Question

How do randomly missing bonds change the phonon transmission of a wafer bond?

Two silicon wafers are bonded, but only a fraction of the atoms that face each other across the interface form a bond. If I replace the random bonds by identical springs of the same mean stiffness, a phonon keeps its in-plane wave vector q on crossing. What does the randomness add to the transmission when the bonds are weak, and how much does it change the thermal boundary conductance?

Answer

The mean stiffness gives a term that conserves q. The variance of the stiffness gives a second, positive term that connects every propagating wave on one side with every propagating wave of the same frequency on the other. The general result is equation (7). For the two identical simple cubic crystals of section 6, its first term needs a correction at grazing incidence, which leads to equation (14).

1. Premises and conventions

(a) Two semi-infinite harmonic crystals, labelled 1 and 2, have one scalar displacement per atom. Each surface layer has N atoms, at the same in-plane positions rⱼ of a Bravais lattice. With periodic boundary conditions, q takes N values in the surface Brillouin zone.

(b) At given frequency ω and given q, each crystal carries at most one incoming and one outgoing wave.

(c) The two atoms at rⱼ are joined by a spring of stiffness kⱼ ≥ 0, with energy kⱼ(u₁ⱼ − u₂ⱼ)²/2. Nothing else couples the crystals.

(d) The stiffnesses are random and uncorrelated. With ⟨…⟩ the average over bond configurations and δ the Kronecker symbol,

⟨kⱼ⟩ = k,  ⟨kⱼkₗ⟩ = k² + s² δ(j,l).

(e) The bonds are weak, in the sense specified in section 4.

All amplitudes carry the time factor exp(−iωt). Surface forces and displacements are expanded in the orthonormal plane waves exp(iq·rⱼ)/√N.

Let M and Φ be the mass and force-constant matrices of one unbonded crystal with a free surface. An external force f drives it according to (Mω² − Φ)u = −f. Define g as the surface-layer block of [M(ω + i0)² − Φ]⁻¹, where +i0 selects outgoing waves. A force on the surface then produces the surface displacement u = −gf. Translational symmetry makes g diagonal in q, with eigenvalues g(q), which we take to be finite at the frequency considered. For each crystal define

a(q) = −Im g(q),  b = (1/N) Σ_q a(q).  (1)

2. Power carried by a wave

The surface velocity is −iωu = iωgf. The time-averaged power that the force feeds into the crystal is therefore

W = (1/2) Re Σ_q f*(q) iω g(q) f(q) = (ω/2) Σ_q a(q)|f(q)|².  (2)

A harmonic crystal can remove this power by outgoing waves and in no other way. Hence a(q) is positive where the force launches a propagating wave and zero where there is none.

We also need the surface amplitude U produced when a wave of wave vector q and power W_in arrives at the free surface and is reflected. To find it, apply a test force f with the same q. The surface displacement becomes U − gf, and the power that the force draws out of the crystal is

W_drawn = −(1/2) Re[f*(−iω)(U − gf)] = (ω/2)[Re(i f*U) − a|f|²].

This quadratic expression has its maximum at f = iU/(2a), where it equals ω|U|²/(8a).

By energy conservation, W_drawn is also W_in minus the power of the outgoing wave. By premise (b) there is a single outgoing amplitude, and since it depends linearly on f, one choice of f cancels it. The maximum of W_drawn is thus W_in, and

|U|² = 8 a(q) W_in/ω.  (3)

3. Transmission through a given set of bonds

Let D be the diagonal matrix with the entries kⱼ. The bonds exert the force f = D(u₁ − u₂) on crystal 2 and the force −f on crystal 1. A wave arrives from crystal 1, and u₀ is the surface displacement it would produce without bonds. By superposition,

u₁ = u₀ + g₁f,  u₂ = −g₂f.

With the abbreviation h = g₁ + g₂, the bond force obeys f = D(u₀ + hf). Its solution is

f = t u₀,  t = (1 − Dh)⁻¹D.  (4)

For an incident wave vector q, the force component at q′ is t(q′,q)U. By (2), it sends the power (ω/2)a₂(q′)|t(q′,q)|²|U|² into crystal 2. Insert (3) and divide by W_in to obtain the transmission probability P. The total transmission τ is its sum over incoming and outgoing channels:

P(q→q′) = 4 a₁(q) a₂(q′) |t(q′,q)|²,  τ(ω) = Σ_q Σ_q′ P(q→q′).  (5)

Premises (a) to (c) suffice for (5), so it holds at any bond strength.

4. Weak bonds and the average over disorder

Let k_max be the largest stiffness and η the product of k_max with the largest |h(q)|. For η < 1 the geometric series

t = D + DhD + DhDhD + …

converges, and the norm of t − D is at most k_max η/(1 − η). Premise (e) means η ≪ 1. We keep t = D, which gives τ to second order in the bond strength.

In the plane-wave basis,

D(q′,q) = (1/N) Σⱼ kⱼ exp[i(q − q′)·rⱼ].

Take the squared modulus and average with premise (d):

⟨|D(q′,q)|²⟩ = (1/N²) Σⱼ Σₗ [k² + s² δ(j,l)] exp[i(q − q′)·(rⱼ − rₗ)].

In the k² part the two sums factorize, and each gives N for q = q′ and zero otherwise. In the s² part the N terms with j = l survive, each with phase factor 1. Therefore

⟨|D(q′,q)|²⟩ = k² δ(q,q′) + s²/N.  (6)

Now put (6) into (5). The first part collapses the double sum to a single one. In the second part the sums over q and q′ are independent and give Nb₁ and Nb₂. The result is

⟨τ⟩ = 4 [ k² Σ_q a₁(q)a₂(q) + s² N b₁b₂ ].  (7)

The first term is specular: it conserves q and is what identical springs of stiffness k would transmit. The second is diffuse: it places no condition on q′ − q.

Summed over q′, the diffuse term gives an incident phonon the additional transmission probability 4s²a₁(q)b₂. If a₂(q) = 0, identical springs would reflect that phonon completely. With random bonds it crosses, provided crystal 2 has a propagating wave of this frequency at some other wave vector. These pairs with q′ ≠ q are the extra channels.

5. Missing bonds

Let each bond be present with probability p and stiffness k₀, and absent otherwise, independently of the others. Then ⟨kⱼ⟩ = pk₀ and ⟨kⱼ²⟩ = pk₀², so

k = pk₀,  s² = p(1 − p)k₀².  (8)

The diffuse term vanishes at p = 0 and p = 1 and is largest at p = 1/2.

For identical crystals, write (1/N) Σ_q a² = b² + V, where V ≥ 0 is the variance of a over the zone. Equation (7) becomes

⟨τ⟩ = 4Nk₀² (p b² + p²V).

The part linear in p is the sum over pN separate contacts, each transmitting 4k₀²b². Both parts grow with p, so in this case removing bonds lowers the transmission. The gain from disorder is a gain relative to a uniform interface of the same mean stiffness.

6. A model crystal

Take both crystals to be simple cubic, with spacing d and atomic mass m. Neighbouring layers are joined by one spring of stiffness J per atom. The forces within a layer contribute a stiffness Jε(q). As a premise of the model we use the Debye form ε = |q|²d² and replace the zone by a disc of the same area, (2π/d)². The area inside a circle is proportional to |q|², so for N → ∞ the variable ε is uniformly distributed between 0 and 4π. Define

ω₀ = √(J/m),  x = ω²/ω₀²,  y = x − ε.

Number the layers n = 0, 1, 2, … from the surface. With a force f on the surface layer, the equations of motion are

y uₙ = 2uₙ − uₙ₊₁ − uₙ₋₁  for n ≥ 1,
y uₙ = uₙ − uₙ₊₁ − f/J  for n = 0.

The first is solved by uₙ ∝ zⁿ with y = 2 − z − 1/z. For 0 < y < 4 the outgoing solution is z = exp(iθ), with 0 < θ < π and y = 4 sin²(θ/2). For other y we take the decaying solution, with z real and |z| < 1.

In the surface equation the displacement is multiplied by y − 1 + z = 1 − 1/z. Comparison with u = −gf gives

g = z/[J(z − 1)].  (9)

For a propagating wave this is g = [1 − i cot(θ/2)]/(2J). Hence

a = (1/(2J)) √((4 − y)/y)  for 0 < y < 4,  (10)

and a = 0 outside this band.

At y → 0 the wave grazes the surface, and a grows as 1/√y. This singularity is integrable, so b is finite. The product a₁a₂ = a², however, grows as 1/y. For x < 4π the point y = 0 lies inside the zone, and the specular term of (7), taken per surface atom, diverges logarithmically as N → ∞. The condition η ≪ 1 is violated near grazing incidence, so the mean stiffness has to be kept to all orders there.

7. Keeping the mean stiffness to all orders

Write D = k + Δ, where Δ is the diagonal matrix of the fluctuations kⱼ − k. Define w = (1 − kh)⁻¹, which is diagonal in q.

The bond stretch v = u₁ − u₂ obeys v = u₀ + h(k + Δ)v. Moving the k term to the left and multiplying by w gives v = wu₀ + whΔv. The force is f = (k + Δ)v, and the identity 1 + kwh = w turns it into f = kwu₀ + wΔv. Iterating the equation for v yields

t = kw + wΔw + wΔ(wh)Δw + …

In place of the condition on η, we now take the fluctuations to be weak and keep terms through second order in Δ. Terms linear in Δ average to zero. By premise (d), the average of Δ(wh)Δ picks out the site-diagonal element of wh:

⟨Δ(wh)Δ⟩ = s²σ,  σ = (1/N) Σ_q w(q)h(q).

Three contributions to ⟨|t(q′,q)|²⟩ remain. They are the square of the first term of t, its cross product with the third term, and the square of the second term, which is averaged as in (6). Inserting them into (5) gives

⟨τ⟩ = 4 Σ_q a₁a₂|w|² [k² + 2ks² Re(wσ)] + 4s²N b̃₁b̃₂,  (11)

where b̃ is the zone average of a|w|² for each crystal.

To take the weak-bond limit of (11), put κ = k/J < 1/2. Since |z| ≤ 1, equation (9) gives two bounds:

J Re g = 1/2 − (1 − |z|²)/(2|1 − z|²) ≤ 1/2,
J²|g|² = |z|/|y| ≤ 1/|y|.

With h = 2g, the first implies Re(1 − kh) ≥ 1 − κ, and so |w| ≤ 1/(1 − κ). The second implies |h| ≤ 2/(J√|y|). The zone average runs over an interval of y of length 4π. The average of 2/√|y| is largest when this interval is centred on zero, where it equals √(8/π). Together these bounds give

|2ks² Re(wσ)|/k² ≤ 2√(8/π) s²/[kJ(1 − κ)²].  (12)

Let the bonds become weak at fixed s/k. The right side of (12) tends to zero in proportion to κ, so the σ term drops out at leading order. Also w → 1 for every y ≠ 0, while a|w|² stays below the integrable function 4a. By dominated convergence, b̃ → b.

The factor |w|² has to stay in the specular term, because a² is not integrable. From (9) and (10), the specular probability in one channel is

P₀(y) = 4k²a²|w|² = κ²(4 − y)/[4κ² + (1 − 2κ)y].  (13)

It tends to 1 at grazing incidence. For y ≫ 4κ² and κ ≪ 1 it reduces to 4k²a², the summand in (7). The weak-bond transmission between the two identical crystals is thus

⟨τ⟩ = Σ_q P₀ + 4s²N b²,  (14)

where the sum covers the propagating channels. The diffuse term is the same as in (7).

8. Zone averages and conductance

At given x, the propagating channels fill the interval from y₁ = max(0, x − 4π) to y₂ = min(x, 4), with density N/(4π). The spectrum ends at x = 4 + 4π. The antiderivatives of P₀ and of 2Ja with respect to y are, respectively,

S(y) = κ² [ 4(1 − κ)²/(1 − 2κ)² · ln(1 + (1 − 2κ)y/(4κ²)) − y/(1 − 2κ) ],
B(y) = √(y(4 − y)) + 4 arcsin(√y/2).

Equation (14) then reads

⟨τ⟩/N = [S(y₂) − S(y₁)]/(4π) + (s/J)² [B(y₂) − B(y₁)]²/(4π)².  (15)

For 4 ≤ x ≤ 4π the limits are y₁ = 0 and y₂ = 4, and both terms are independent of frequency. Since B(4) = 2π, the diffuse term on this plateau is s²/(4J²).

Let the incoming phonons on the two sides be in equilibrium at temperatures that differ by a small amount around T. The conductance G is the heat flux divided by this difference. For harmonic crystals it is given by the Landauer formula. We represent the three polarizations by three independent copies of the scalar model, so that

G = (3/(Nd²)) ∫ (dω/2π) ħω (∂n_B/∂T) ⟨τ⟩,

where n_B is the Bose–Einstein occupation and Nd² is the interface area. With k_B the Boltzmann constant and ξ = ħω₀√x/(2k_B T), we have ħω ∂n_B/∂T = k_B(ξ/sinh ξ)² and dω = ω₀ dx/(2√x). Hence

G = (3k_B ω₀/(2πd²)) ∫ (ξ/sinh ξ)² (⟨τ⟩/N) dx/(2√x),  (16)

with x running from 0 to 4 + 4π. The two terms of (15) split G into a specular and a diffuse part.

9. Numbers for a silicon–silicon bond

Take T = 300 K and m = 28.085 amu. Assume a spacing d = 0.27 nm, a bond stiffness k₀ = 1 N/m and a bonded fraction p = 0.1. The results rest on these assumed parameters and are those of the model, at leading order in the bond strength.

A shear strain γ stores the energy J(γd)²/2 in a volume d³, so the shear modulus of the model is J/d. Equate it to C₄₄ = 79.51 GPa for silicon (compiled value, Oses 2018). This gives J = 21.5 N/m and ω₀/(2π) = 3.41 THz. From (8),

k₀/J = 0.0466,  κ = 0.00466,  s/J = 0.0140.

By (12), the σ term left out of (14) is at most 14 % of the specular part.

The plateau extends from 6.83 to 12.1 THz. On it, (15) gives a transmission per surface atom and polarization of 6.78 × 10⁻⁵ through the specular channels and 4.88 × 10⁻⁵ through the diffuse ones. Integrating (16) over the whole spectrum gives

specular part: 3.90 × 10⁵ W/(m² K),
diffuse part: 2.01 × 10⁵ W/(m² K),
total: G = 5.91 × 10⁵ W/(m² K).

The boundary resistance is 1/G = 1.69 × 10⁻⁶ m² K/W. With a thermal conductivity of 130 W/(m K) for silicon (compiled value, Ioffe Institute), it equals the resistance of a silicon slab 0.220 mm thick. Identical springs of the same mean stiffness give the specular part alone, equivalent to 0.333 mm.

The complete interface, p = 1, has the larger conductance 2.08 × 10⁷ W/(m² K). At p = 0.1, the channels opened by the randomness carry 34 % of the heat and raise the conductance 52 % above the value for identical springs of the same mean stiffness.

The plot below shows the conductance (16) and its two parts against the bonded fraction p, at fixed k₀ = 1 N/m and T = 300 K. The diffuse part is proportional to p(1 − p), while the specular part, which is all that identical springs would give, grows somewhat more slowly than p². The diffuse part therefore carries most of the heat when the bonds are very sparse, and becomes a small correction as the interface approaches complete bonding.

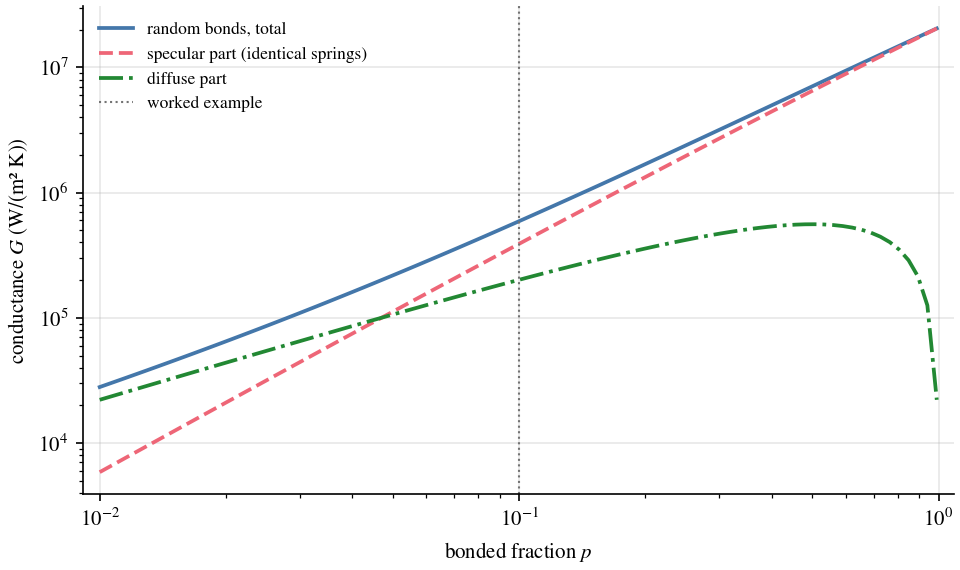

